# The diamagnetic $A^2$ term in a two-level Dirac model

The Dirac Hamiltonian is linear in the vector potential $\mathbf A$, and an energy proportional to $A^2$ appears in second-order perturbation theory. We find this energy in closed form for a hydrogen-like ion in a basis of two states, then compare it with the sum over the whole negative-energy continuum. At each question, make your prediction before reading on.

## 1. Premises and the general statement

An electron of mass $m$ and charge $q=-e$ is bound to a fixed point nucleus of charge $Ze$, with $Z$ from 1 to 83. We use the one-particle Dirac equation in SI units, without radiative corrections:

$$H=H_0+V,\qquad H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+U,\qquad U=-\frac{Z\alpha\hbar c}{r},\qquad V=-qc\,\boldsymbol\alpha\cdot\mathbf A .$$

The scalar $\alpha$ is the fine-structure constant. The matrices are

$$\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix},$$

where $\boldsymbol\sigma$ denotes the Pauli matrices. They obey $\alpha_i\alpha_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k$.

Write $\zeta=Z\alpha$ and $\gamma=\sqrt{1-\zeta^2}$. The Dirac–Coulomb spectrum consists of a continuum at $E\le-mc^2$, the ground level $E_0=\gamma mc^2$, and states above that level.

The field is uniform and static, with $\mathbf A=\tfrac12B\,\hat{\mathbf z}\times\mathbf r$ and the origin at the nucleus. Since $V$ commutes with $J_z$, we work at $J_z=\hbar/2$, where the ground state $\psi_0$ is nondegenerate. Angle brackets around an operator denote its average in $\psi_0$, and sums over states include integrals over the continua. The negative-energy states contribute to the second-order shift the amount

$$E_-=\sum_{E_n\le-mc^2}\frac{|\langle n|V|0\rangle|^2}{E_0-E_n}.$$

> **Predict.** What is the sign of $E_-$, and what happens to the factor $c^2$ in its numerator?

Every denominator is positive, so these states raise the energy. Now make two replacements. Set each denominator equal to $2mc^2$, and extend the sum to all states so that closure applies. Because $(\boldsymbol\alpha\cdot\mathbf A)^2=A^2$, the factor $c^2$ cancels and $E_-$ is replaced by

$$E_L=\frac{\langle V^2\rangle}{2mc^2}=\frac{q^2\langle A^2\rangle}{2m}=\frac{e^2B^2\langle r^2\rangle}{12m}.$$

The last form holds for a spherical density and is the Langevin diamagnetic energy. The general statement, which we shall prove for this ground state, is

$$E_-=E_L\left[1+O(\zeta^2)\right].$$

## 2. The first basis state

In Sections 2 to 5 we set $\hbar=m=c=1$, so that energies are in units of $mc^2$ and lengths in units of $\hbar/mc$. Then $U=-\zeta/r$ and

$$V=bW,\qquad W=x\alpha_y-y\alpha_x,\qquad W^2=r^2\sin^2\theta .$$

Here $b$ is the Zeeman energy $\mu_BB$ divided by the rest energy, and $\theta$ is the polar angle. The Dirac ground state is

$$\psi_0=C\,r^{\gamma-1}\mathrm e^{-\zeta r}\begin{pmatrix}\xi\\ i\lambda\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\xi\end{pmatrix},\qquad \lambda=\frac{\zeta}{1+\gamma},$$

with $\xi$ the spin-up two-spinor and $C$ a normalisation constant. Its density $\rho=\psi_0^\dagger\psi_0$ is spherical, with moments

$$\langle r^k\rangle=\frac{\Gamma(2\gamma+1+k)}{\Gamma(2\gamma+1)\,(2\zeta)^k}.$$

Multiplying out the spinors and using $2\lambda/(1+\lambda^2)=\zeta$ gives $\psi_0^\dagger W\psi_0=\zeta r\sin^2\theta\,\rho$. The angular averages of $\sin^2\theta$ and $\sin^4\theta$ are $2/3$ and $8/15$. With $\zeta^2=(1-\gamma)(1+\gamma)$ we obtain

$$w\equiv\langle W\rangle=\tfrac23\zeta\langle r\rangle=\frac{2\gamma+1}{3},$$

$$N\equiv\langle W^2\rangle=\tfrac23\langle r^2\rangle=\frac{2\gamma+1}{3(1-\gamma)},$$

$$\langle W^3\rangle=\tfrac{8}{15}\zeta\langle r^3\rangle=\tfrac25(2\gamma+3)N .$$

The first-order Zeeman shift is $bw$, and the Langevin energy is $E_L=b^2N/2$.

> **Predict.** The operator $W$ exchanges upper and lower components. For small $\zeta$, what share of the vector $W\psi_0$ lies along $\psi_0$?

The squared norm of $W\psi_0$ is $N$ and its overlap with $\psi_0$ is $w$. The share is therefore

$$\eta=\frac{w^2}{N}=\frac{(1-\gamma)(2\gamma+1)}{3}=\frac{\zeta^2}{2}+O(\zeta^4).$$

Closure counts this share, although the ground state is absent from the second-order sum. That is the first source of error.

## 3. The second basis state

> **Predict.** Which single state must be added to capture all of the coupling of $\psi_0$ to other states?

Take the part of $W\psi_0$ orthogonal to $\psi_0$ and normalise it:

$$\psi_1=\frac{(W-w)\psi_0}{\sqrt{N(1-\eta)}} .$$

The vector $V\psi_0$ lies in the span of $\psi_0$ and $\psi_1$, so $V$ connects $\psi_0$ to nothing outside that span. **The model is the restriction of $H$ to these two states.** A single state would give an energy linear in $b$, so two is the smallest number that yields a $b^2$ term.

To find the mean energy of $\psi_1$, write $K=\boldsymbol\alpha\cdot\mathbf p+\beta$, so that $K\psi_0=(\gamma-U)\psi_0$. The matrix $\beta$ anticommutes with $W$. The product rule for the $\alpha_i$, together with $\nabla\times(\hat{\mathbf z}\times\mathbf r)=2\hat{\mathbf z}$, then gives

$$KW+WK=2L_z+2\Sigma_z=2J_z+\Sigma_z .$$

Apply this to $\psi_0$, for which $2J_z=1$, and add $UW\psi_0$:

$$H_0W\psi_0=(1+\Sigma_z)\psi_0+(2U-\gamma)W\psi_0. \tag{1}$$

Now take the scalar product with $W\psi_0$. The result is real. Since $\Sigma_z$ anticommutes with $W$, the term $\langle W\Sigma_z\rangle$ has no real part and drops out. Using $\langle UW^2\rangle=-\tfrac23\zeta\langle r\rangle=-w$ and $w=(1-\gamma)N$, we find

$$\langle WH_0W\rangle=w-2w-\gamma N=-N. \tag{2}$$

For every $Z$ in our range, the mean energy of $W\psi_0$ is thus $-1$, the upper edge of the negative-energy continuum.

> **Predict.** Does the mean energy $E_1$ of $\psi_1$ lie above or below this edge? Is the gap $\Delta=\gamma-E_1$ larger or smaller than 2?

The operator $H_0$ has no matrix element between $\psi_0$ and $\psi_1$, so Eq. (2) says that $\eta\gamma+(1-\eta)E_1=-1$. Removing the ground-state share leaves $E_1<-1$, and

$$\Delta=\frac{1+\gamma}{1-\eta},\qquad \Delta-2=\frac{(1-\gamma)(4\gamma-1)}{3(1-\eta)}.$$

Throughout our range $\gamma>1/4$, so the gap exceeds 2, even though binding lowers the ground level. Replacing $\Delta$ by 2 is the second source of error.

## 4. Solving the model

In the basis $(\psi_0,\psi_1)$ the Hamiltonian is

$$H_{\rm model}=\begin{pmatrix}\gamma+bw& b\sqrt{N(1-\eta)}\\ b\sqrt{N(1-\eta)}&\gamma-\Delta+bw_1\end{pmatrix}.$$

The remaining diagonal element follows from expanding $\langle(W-w)W(W-w)\rangle$:

$$w_1=\frac{\tfrac25(2\gamma+3)-2w+w\eta}{1-\eta}.$$

With $D=\Delta+b(w-w_1)$, the eigenvalue that tends to $\gamma$ at zero field is

$$E(b)=\gamma+bw-\frac D2+\sqrt{\frac{D^2}{4}+b^2N(1-\eta)} .$$

> **Predict.** Does $w_1$ affect the term of order $b^2$?

It does not. The square root exceeds $D/2$ by $b^2N(1-\eta)/D+O(b^4)$, so the field dependence of $D$ first enters at order $b^3$:

$$E(b)=\gamma+bw+\frac{N(1-\eta)}{\Delta}\,b^2+O(b^3).$$

Dividing the second-order term by $E_L=b^2N/2$ gives the result of the model:

$$\boxed{R_2=(1-\eta)\,\frac{2}{\Delta}=\frac{2}{1+\gamma}\left[1-\frac{(1-\gamma)(2\gamma+1)}{3}\right]^2}$$

Each replacement of Section 1 sets one factor to unity. Closure replaces $1-\eta=1-\zeta^2/2+O(\zeta^4)$ by 1. The fixed denominator replaces $2/\Delta=1-\zeta^2/4+O(\zeta^4)$ by 1. Together,

$$R_2=1-\tfrac34\zeta^2+O(\zeta^4).$$

In the model, the diamagnetic energy is the repulsion of the ground level by one level of negative energy, and it tends to $q^2\langle A^2\rangle/2m$ with a relative error of order $\zeta^2$.

## 5. Comparison with the whole continuum

The model replaces a distribution of intermediate energies by its mean. To test this step, give each eigenstate of $H_0$ a weight and a scaled energy:

$$p_n=\frac{|\langle n|W|0\rangle|^2}{N},\qquad t_n=\frac{E_n+1}{1+\gamma}.$$

Negative-energy states have $t_n\le0$. The ground state has $t_0=1$ and $p_0=\eta$, and all other states have $t_n>1$. The ratio for the full continuum is

$$R_-\equiv\frac{E_-}{E_L}=\frac{2}{1+\gamma}\sum_{t_n\le0}\frac{p_n}{1-t_n}.$$

Closure gives $\sum p_n=1$, and Eq. (2) gives $\sum p_nt_n=0$, both sums running over all states.

> **Predict.** Can the second moment $v=\sum p_nt_n^2$ be found without any continuum wave function?

Yes, because it is the squared norm of $(H_0+1)W\psi_0$ divided by $N(1+\gamma)^2$. Put $F=2U+1-\gamma$. By Eq. (1), this vector is $(1+\Sigma_z)\psi_0+FW\psi_0$. The cross term containing $\Sigma_z$ cancels by anticommutation. The spinor of Section 2 has $\langle\Sigma_z\rangle=(2\gamma+1)/3$, and its radial moments give

$$\langle(1+\Sigma_z)^2\rangle+2\langle FW\rangle+\langle F^2W^2\rangle=\frac{8+4\gamma}{3}-\frac{2(1-\gamma)(3+2\gamma)}{3}+\frac{(1-\gamma)(5+2\gamma)}{3}.$$

The right side equals $(7+3\gamma+2\gamma^2)/3$. Hence

$$v=\frac{(1-\gamma)(7+3\gamma+2\gamma^2)}{(2\gamma+1)(1+\gamma)^2},$$

$$v-\eta=\frac{(1-\gamma)^2(20+23\gamma+16\gamma^2+4\gamma^3)}{3(2\gamma+1)(1+\gamma)^2}=\frac{7}{16}\zeta^4+O(\zeta^6).$$

The excited positive-energy states have $t_n>1$, so their total weight is at most $v-\eta$. To order $\zeta^2$, the closure error comes from the ground state alone.

> **Predict.** Three moments fix the average of any quadratic in $t$. How can they bound $R_-$?

Choose quadratics that lie below and above the summand. For $t\le0$,

$$(1-t)(1+2t)\le\frac{1}{1-t}\le1+t+t^2,$$

since the two differences are $t^2(3-2t)/(1-t)$ and $-t^3/(1-t)$.

The left quadratic is zero or negative for $t\ge1$. Extending its sum to all states cannot raise it, and the extended sum is $1-2v$. The right quadratic is positive for all real $t$. Extending its sum to all states except the ground state cannot lower it, and the extended sum is $1+v-3\eta$. Therefore

$$R_{\rm lo}=\frac{2(1-2v)}{1+\gamma}\;\le\;R_-\;\le\;R_{\rm up}=\frac{2(1+v-3\eta)}{1+\gamma}.$$

The model value lies in the same interval. It is above $R_{\rm lo}$ because $v\ge\eta$. It is below $R_{\rm up}$ if $\eta^2\le v-\eta$, and this follows from the Cauchy–Schwarz inequality applied to $\sum_{n\ne0}p_nt_n=-\eta$. The width of the interval is

$$R_{\rm up}-R_{\rm lo}=\frac{6(v-\eta)}{1+\gamma}=\frac{21}{16}\zeta^4+O(\zeta^6).$$

The model and the continuum thus agree through order $\zeta^2$. Restoring units,

$$\boxed{E_-=\frac{q^2\langle A^2\rangle}{2m}\left[1-\tfrac34(Z\alpha)^2+O\big((Z\alpha)^4\big)\right]}$$

This proves the general statement for the ground state in a uniform field, with the gauge origin at the nucleus.

The bounds $R_{\rm lo}\le R_-\le R_{\rm up}$ that complete the proof are plotted against $Z$ together with the model ratio $R_2$; none of these ratios depends on the field. At small $Z$ all three curves fall away from the Langevin value 1 along $1-\tfrac34\zeta^2$. The bounds then separate, with $R_2$ always between them, and the interval left for the continuum value widens from 0.0028 at $Z=$ 29 to 0.28 at $Z=$ 83.

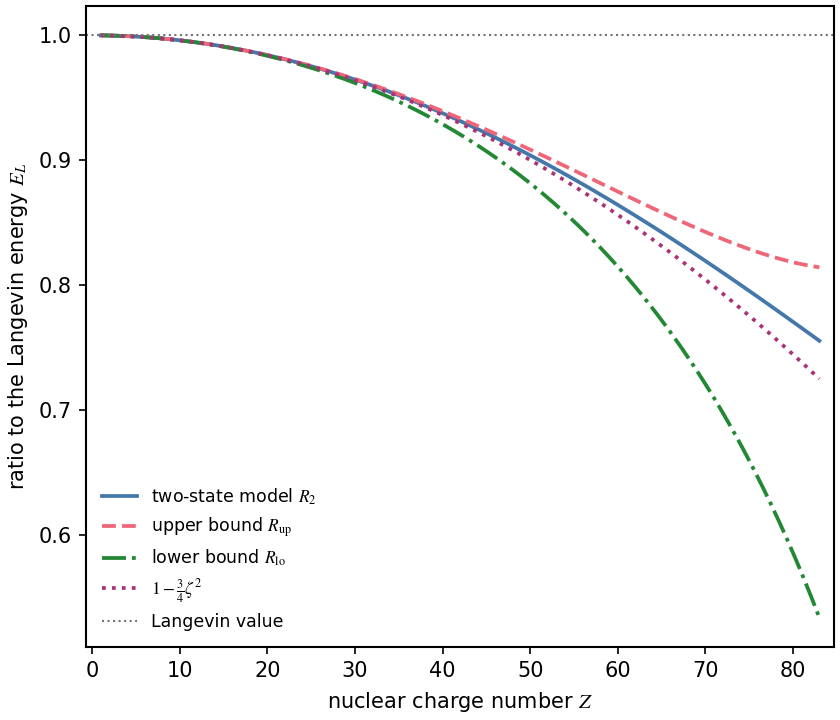

The average here is taken with the Dirac density. With $a_0$ the Bohr radius,

$$\langle r^2\rangle=\frac{(\gamma+1)(2\gamma+1)}{2}\frac{a_0^2}{Z^2}=\frac{3a_0^2}{Z^2}\left[1-\tfrac{7}{12}\zeta^2+O(\zeta^4)\right].$$

If $E_-$ is referred instead to the Langevin energy with the nonrelativistic value $3a_0^2/Z^2$, the coefficient $-3/4$ becomes $-3/4-7/12=-4/3$.

## 6. Numbers

The table gives $E_L$ at $B=$ 10 T. The other columns do not depend on the field.

| $Z$ | $E_L$ (eV) | $1-\eta$ | $2/\Delta$ | $R_2$ | $R_{\rm lo}$ | $R_{\rm up}$ |
|---|---|---|---|---|---|---|
| 1 | 1.23 × 10⁻⁸ | 0.99997 | 0.99999 | 0.99996 | 0.99996 | 0.99996 |
| 14 | 6.24 × 10⁻¹¹ | 0.99479 | 0.99740 | 0.99219 | 0.99207 | 0.99222 |
| 29 | 1.43 × 10⁻¹¹ | 0.97769 | 0.98889 | 0.96683 | 0.96449 | 0.96725 |
| 50 | 4.54 × 10⁻¹² | 0.93423 | 0.96758 | 0.90394 | 0.88147 | 0.90846 |
| 74 | 1.85 × 10⁻¹² | 0.85838 | 0.93218 | 0.80016 | 0.67252 | 0.83130 |
| 83 | 1.39 × 10⁻¹² | 0.82353 | 0.91722 | 0.75536 | 0.53360 | 0.81422 |

For hydrogen, $1-R_2$ is 3.99 × 10⁻⁵, and the bounds confine the continuum value to an interval of width 3.72 × 10⁻⁹.

> **Predict.** For hydrogen-like bismuth the model gives a second-order shift of 1.05 × 10⁻¹² eV, below $E_L$. Could the full negative-energy sum still reach $E_L$?

It cannot, because $R_{\rm up}<1$ in the last row. The sum falls short of $E_L$ by at least 18.6 percent and at most 46.6 percent. The model's shortfall is 24.5 percent.

## 7. The same replacements for light

Consider elastic scattering of a photon with $\hbar\omega\ll mc^2$, the ion returning to $\psi_0$. The wave vector changes from $\mathbf k$ to $\mathbf k'$ and the polarisation from $\boldsymbol\epsilon$ to $\boldsymbol\epsilon'$. In a normalisation volume $\Omega$, with $\mathcal A^2=\hbar/(2\varepsilon_0\omega\Omega)$, the absorption and emission operators are

$$V_{\rm in}=ec\mathcal A\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\;\mathrm e^{i\mathbf k\cdot\mathbf r},\qquad V_{\rm out}=ec\mathcal A\,\boldsymbol\alpha\cdot\boldsymbol\epsilon'^*\,\mathrm e^{-i\mathbf k'\cdot\mathbf r}.$$

The two time orders have denominators $E_0-E_n\pm\hbar\omega$. Here we take the two replacements as premises: both negative-energy denominators become $2mc^2$, and closure is applied.

> **Predict.** Does a spin-dependent term survive?

No. The two orders add to an anticommutator, in which the terms containing $\boldsymbol\Sigma$ cancel. The matrix element is

$$M=\frac{\langle V_{\rm out}V_{\rm in}+V_{\rm in}V_{\rm out}\rangle}{2mc^2}=\frac{e^2\mathcal A^2}{m}\,(\boldsymbol\epsilon'^*\cdot\boldsymbol\epsilon)\,f(\mathbf Q),$$

where $\mathbf Q=\mathbf k-\mathbf k'$ and $f(\mathbf Q)=\langle\mathrm e^{i\mathbf Q\cdot\mathbf r}\rangle$ is the form factor. Define the contribution of $M$ to the scattering amplitude as $-\Omega\omega M/(2\pi\hbar c^2)$. The negative-energy states then contribute the Thomson amplitude

$$-r_0\,(\boldsymbol\epsilon'^*\cdot\boldsymbol\epsilon)\,f(\mathbf Q),\qquad r_0=\frac{e^2}{4\pi\varepsilon_0mc^2},$$

with $r_0=$ 2.82 × 10⁻¹⁵ m. It is the matrix element of the same operator $q^2A^2/2m$ that gives the Langevin energy in a static field.